# Reading the nucleation threshold from void growth

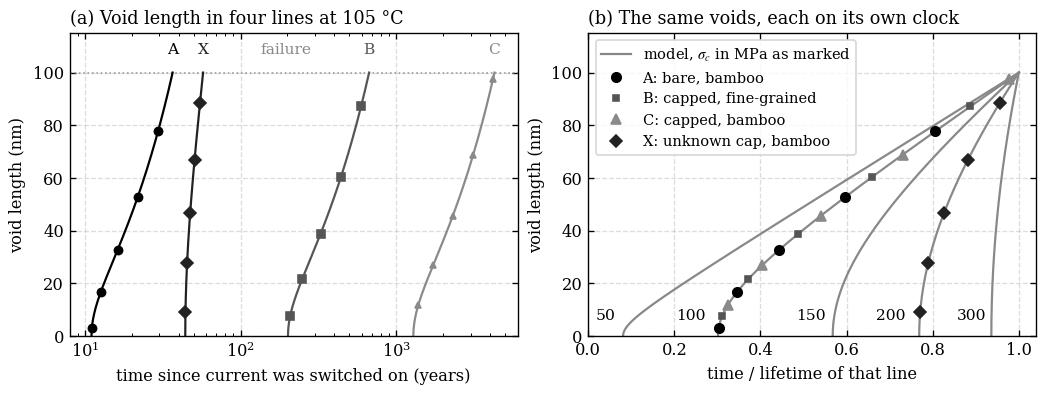

Electromigration drains atoms from the blocked cathode end of a copper line. Tension builds there until it reaches a critical value $\sigma_c$, and a void opens. The line fails when the void is 100 nm long. The curves and points come from a one-dimensional stress-diffusion model of long, initially stress-free lines, all at the same temperature and current.

## Removing the diffusivity

The effective diffusivity $D$ sets the pace of both the build-up of tension and the growth of the void. Changing it only stretches the time axis. Dividing by the lifetime therefore removes $D$, and in panel (b) lines A, B and C fall on one curve although their lifetimes span a factor of more than 100.

What remains is the shape, fixed by $\sigma_c^2/(GB\ell_c)$, where $G$ is the stress gradient that balances the electron wind, $B$ the confined line's modulus and $\ell_c$ the void length at failure. These last three are known and common to all four lines, so the shape yields $\sigma_c$. Find the curve that carries the diamonds of line X and read the label to the left of its foot.

## Recovering the diffusivity

With $\sigma_c$ known, the absolute clock in panel (a) gives $D$. The void nucleates at

$$t_n\propto\frac{\sigma_c^2}{D},$$

so that

$$\frac{D_X}{D_A}=\left(\frac{\sigma_{c,X}}{\sigma_{c,A}}\right)^2\frac{t_{n,A}}{t_{n,X}}.$$

The feet of the curves lie near 11 years for A and 44 years for X, which makes the last factor 1/4. Insert your two labels from panel (b): the squared ratio cancels it. The unknown cap has left the diffusivity at its bare-line value and acts entirely through the threshold.

Yet the void in X grows to failure in about 13 years, against about 26 in A. The atoms are no more mobile; the higher tension stored before nucleation opens the void faster as it relaxes. Growth rate alone would have given the wrong diffusivity.